# Landauer cost of erasing a nanomagnet with a finite error

I want the least average work that resets an unbiased magnetic bit when a fraction $\varepsilon$ of the resets may end in the wrong state. With $0<\varepsilon<1/2$, the result to derive is

$$
W\ \ge\ k_BT\,g(\varepsilon),\qquad g(\varepsilon)=\ln 2+\varepsilon\ln\varepsilon+(1-\varepsilon)\ln(1-\varepsilon),
$$

with equality for a quasistatic cycle of hard-axis and easy-axis fields.

## Premises and conventions

**The magnet.** I take a single macrospin of fixed moment $\mu$ and direction $\mathbf m$, $|\mathbf m|=1$, in an applied induction $\mathbf B=(B_x,0,B_z)$:

$$
E(\mathbf m;\mathbf B)=-K_V m_z^2-\mu\,\mathbf m\cdot\mathbf B .
$$

Here $K_V>0$ is the anisotropy energy of the whole island, $z$ is the easy axis and $x$ is a hard axis. The bit is the sign of $m_z$. The target is $m_z>0$, so $\varepsilon$ is the final probability of $m_z<0$. I label the hemispheres $s=+,-$ and their final weights $w_+=1-\varepsilon$, $w_-=\varepsilon$.

**The bath.** I divide the sphere of directions into many cells of equal area, none of which straddles the equator $m_z=0$. Cell $i$ has energy $E_i$ and probability $p_i$, with

$$
\dot p_i=\sum_{j\ne i}\left(k_{ij}p_j-k_{ji}p_i\right),
$$

where $k_{ij}$ is the rate from $j$ to $i$. At each instant the rates leave the Gibbs distribution $\pi_i=e^{-E_i/k_BT}/Z$ stationary. I don't require detailed balance, so circulating probability currents from precession are allowed.

**The task.** The field is zero at the start and at the end. The initial distribution is the Gibbs distribution at zero field. Since $E$ is then even in $m_z$, each hemisphere has weight $1/2$: this is the unbiased bit.

**Work.** Work done on the magnet counts as positive, and the field–moment energy belongs to $E$:

$$
W=\int\sum_i p_i\,\dot E_i\,dt=-\mu\int\langle\mathbf m\rangle\cdot d\mathbf B .
$$

Because $\mathbf B$ vanishes at both ends, integration by parts gives the equal form $W=\mu\int\mathbf B\cdot d\langle\mathbf m\rangle$.

## Step 1: work is bounded by a free-energy difference

I define the nonequilibrium free energy

$$
\mathcal F=\sum_i p_iE_i+k_BT\sum_i p_i\ln p_i .
$$

Inserting $E_i=-k_BT\ln\pi_i-k_BT\ln Z$ gives

$$
\mathcal F=-k_BT\ln Z+k_BT\sum_i p_i\ln\frac{p_i}{\pi_i}.
$$

Now I differentiate the definition. Since $\sum_i\dot p_i=0$, the constants multiplying $\dot p_i$ drop out:

$$
\dot{\mathcal F}=\sum_i p_i\dot E_i+k_BT\sum_i\dot p_i\ln r_i,\qquad r_i=\frac{p_i}{\pi_i}.
$$

The first sum is the power supplied by the field. For the second I insert the rate equation and collect the terms belonging to each jump $j\to i$:

$$
\sum_i\dot p_i\ln r_i=\sum_{i\ne j}k_{ij}p_j\ln\frac{r_i}{r_j}.
$$

The initial Gibbs probabilities are positive, and finite rates keep them positive at finite times, so the logarithms are defined. With $\ln x\le x-1$ and $p_j=\pi_jr_j$,

$$
\sum_i\dot p_i\ln r_i\le\sum_{i\ne j}k_{ij}\pi_j(r_i-r_j)
=\sum_i r_i\Big[\sum_{j\ne i}k_{ij}\pi_j-\pi_i\sum_{j\ne i}k_{ji}\Big]=0 .
$$

The bracket is the net Gibbs flow into cell $i$, which stationarity sets to zero. Hence $\dot{\mathcal F}\le\dot W$, and over the protocol

$$
W\ge\mathcal F_{\rm final}-\mathcal F_{\rm initial}.
$$

## Step 2: the error fixes the least final free energy

Both ends have zero field, hence the same partition function $Z_0$ and the same Gibbs distribution $\pi^0$. Initially $p=\pi^0$, so $\mathcal F_{\rm initial}=-k_BT\ln Z_0$. Therefore

$$
W\ge k_BT\sum_i p_i\ln\frac{p_i}{\pi_i^0},
$$

where $p$ is now the final distribution.

I split each distribution into a hemisphere weight and a conditional distribution: $p_i=w_sq_{i|s}$ and $\pi_i^0=\tfrac12\pi^0_{i|s}$ for $i$ in hemisphere $s$. Then

$$
\sum_i p_i\ln\frac{p_i}{\pi_i^0}
=\sum_s w_s\ln(2w_s)+\sum_s w_s\sum_{i\in s}q_{i|s}\ln\frac{q_{i|s}}{\pi^0_{i|s}} .
$$

Each inner sum is nonnegative. Indeed, $\ln x\le x-1$ gives

$$
-\sum_{i\in s}q_{i|s}\ln\frac{q_{i|s}}{\pi^0_{i|s}}
\le\sum_{i\in s}\left(\pi^0_{i|s}-q_{i|s}\right)=0 .
$$

What remains is $\sum_sw_s\ln(2w_s)=g(\varepsilon)$, since $w_++w_-=1$. This proves the lower bound.

The same bound covers a specification of error *at most* $\varepsilon$. Its derivative is $g'(\varepsilon)=\ln[\varepsilon/(1-\varepsilon)]<0$ for $\varepsilon<1/2$, and $g(1-\varepsilon)=g(\varepsilon)$ does not enter because the actual error is below $1/2$. A smaller error therefore has a larger minimum work.

The minimum work falls from near $k_BT\ln2$ to zero as the error rises towards $1/2$, and it falls most steeply at small errors. The curve is $g(\varepsilon)$, the minimum work in units of $k_BT$, and the horizontal line marks the limit $\ln2$ of vanishing error. In these units no other parameter has to be fixed.

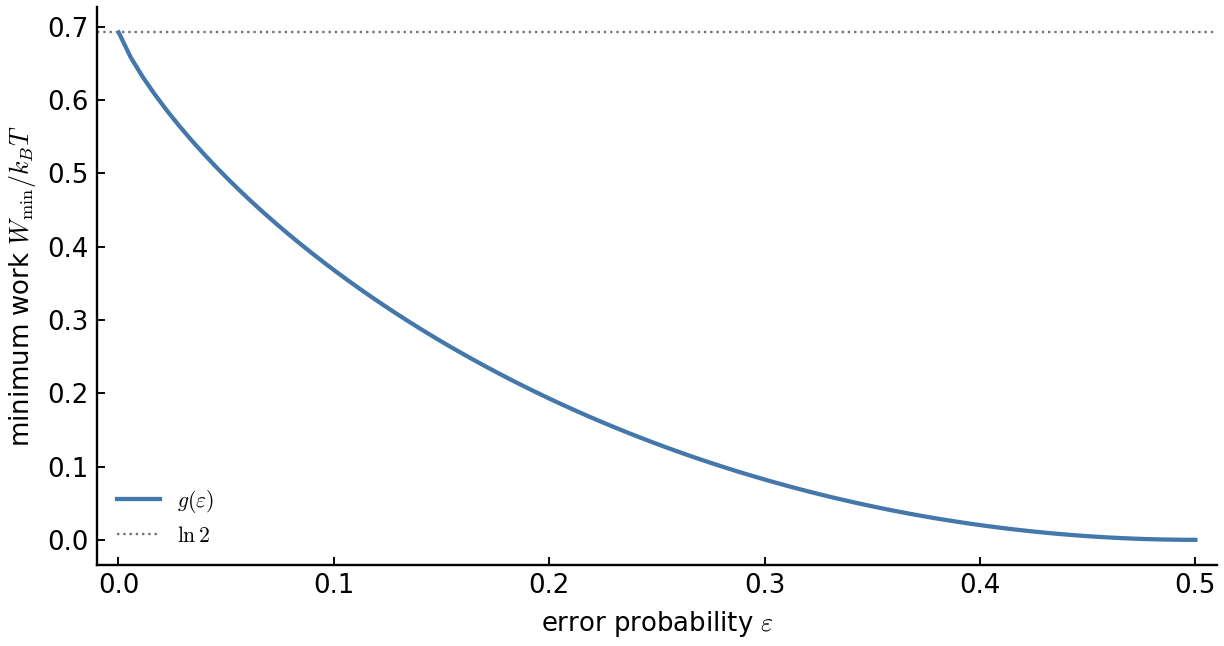

## Step 3: a field cycle that reaches the bound

First I need the field that removes the barrier. At $B_z=0$ and $B_x>0$, the low-energy path between the wells lies in the $xz$ plane with $m_x=\sigma\ge0$:

$$
E=-K_V(1-\sigma^2)-\mu B_x\sigma .
$$

For $\mu B_x<2K_V$ the minima are at $\sigma=\mu B_x/(2K_V)$ and the saddle is at $\sigma=1$. Their energy difference is

$$
\Delta E=K_V\left(1-\frac{\mu B_x}{2K_V}\right)^2,
$$

which vanishes at $B_x^*=2K_V/\mu$.

The cycle has four legs:

1. With $B_z=0$, raise $B_x$ from zero to $B_x^*$.
2. At $B_x^*$, raise $B_z$ until the Gibbs weight of the hemisphere $m_z<0$ is $\varepsilon$.
3. Lower $B_x$ to zero while adjusting $B_z$ so that this Gibbs weight stays at $\varepsilon$. Call the final easy-axis field $B_f$.
4. With $B_x=0$, lower $B_z$ from $B_f$ to zero.

The required $B_z$ exists and is unique at each $B_x$. Let $Z_s$ be the part of $Z$ from hemisphere $s$. Then

$$
\frac{\partial}{\partial B_z}\ln\frac{Z_-}{Z_+}
=\frac{\mu}{k_BT}\left(\langle m_z\rangle_--\langle m_z\rangle_+\right)<0,
$$

and $Z_-/Z_+$ falls continuously from 1 at $B_z=0$ towards zero as $B_z\to\infty$.

My quasistatic premise is a separation of times. Directions within each hemisphere equilibrate throughout the cycle. Leg 2 is slow enough for the hemispheres to exchange probability and stay in equilibrium with each other. Leg 4 is fast enough that no probability crosses the equator. Legs 1 and 3 need no net crossing, because their equilibrium weights are constant. Thus $p=\pi$ on legs 1–3 even while the barrier is rising, and on leg 4 the weights remain $1-\varepsilon$ and $\varepsilon$.

### Work on legs 1–3

For $p=\pi$, differentiating $Z=\sum_ie^{-E_i/k_BT}$ gives $\sum_i\pi_i\,dE_i=-k_BT\,d\ln Z$. With $Z_f$ denoting $Z$ at $(B_x,B_z)=(0,B_f)$,

$$
W_{123}=-k_BT\ln\frac{Z_f}{Z_0}.
$$

### Work on leg 4

Each hemisphere follows its own conditional Gibbs distribution, so

$$
W_4=k_BT\sum_s w_s\ln\frac{Z_{s,f}}{Z_{s,0}} .
$$

At the start of the leg $Z_{s,f}=w_sZ_f$, by the choice of $B_f$. At zero field $Z_{s,0}=Z_0/2$, by symmetry. Substitution gives

$$
W_4=k_BT\left[\ln\frac{Z_f}{Z_0}+\sum_s w_s\ln(2w_s)\right]
=k_BT\left[\ln\frac{Z_f}{Z_0}+g(\varepsilon)\right].
$$

Adding the two results cancels the partition functions:

$$
\boxed{W_{123}+W_4=k_BT\left[\ln2+\varepsilon\ln\varepsilon+(1-\varepsilon)\ln(1-\varepsilon)\right].}
$$

The bound is reached under the stated separation of times. The moment and the anisotropy energy set the fields, but they have dropped out of the total work.

## Illustration: a cobalt island

I set $T=77$ K and $\varepsilon=0.1$. The model island has an assumed 10000 atoms and an assumed anisotropy energy $K_V=0.3$ eV. For the moment I give each atom the hcp cobalt spin moment, 1.57 $\mu_B$ (compiled value, Yuhao Fu 2018), and align all of them.

The minimum work needs the temperature and error alone:

$$
g(\varepsilon)=0.3681,\qquad W_{\min}=k_BT\,g(\varepsilon)=2.44 \text{ meV}.
$$

For comparison, the limit $\varepsilon\to0$ of the same formula is $k_BT\ln2=4.60$ meV. The permitted error lowers the bound to a fraction 0.531 of that limit.

To see how the cycle produces this total, I write $u=m_z$, $\kappa=K_V/k_BT$, $b_x=\mu B_x/k_BT$ and $b_z=\mu B_z/k_BT$. In the limit of fine cells, integrating over the azimuth gives, up to a constant factor that cancels in ratios,

$$
Z(b_x,b_z)=\int_{-1}^{1}e^{\kappa u^2+b_zu}\,I_0\!\left(b_x\sqrt{1-u^2}\right)du,
$$

where $I_0$ is the modified Bessel function. Here $\kappa=45.2$. The final bias $b_f=\mu B_f/k_BT$ solves

$$
\frac{\int_0^1e^{\kappa u^2-b_fu}\,du}{\int_0^1e^{\kappa u^2+b_fu}\,du}=\frac{\varepsilon}{1-\varepsilon},
$$

which gives $b_f=1.11$. For this model island the fields are $B_x^*=660$ mT and $B_f=8.11$ mT.

The work on the legs, with entries rounded separately, is:

- Leg 1: -304.02 meV
- Legs 2 and 3 together: 300.63 meV
- Leg 4: 5.83 meV
- Whole cycle: 2.44 meV

The negative entry is work returned to the field source. The leg values belong to the assumed island, while their sum is the minimum average work at this temperature and error: **2.44 meV per reset**.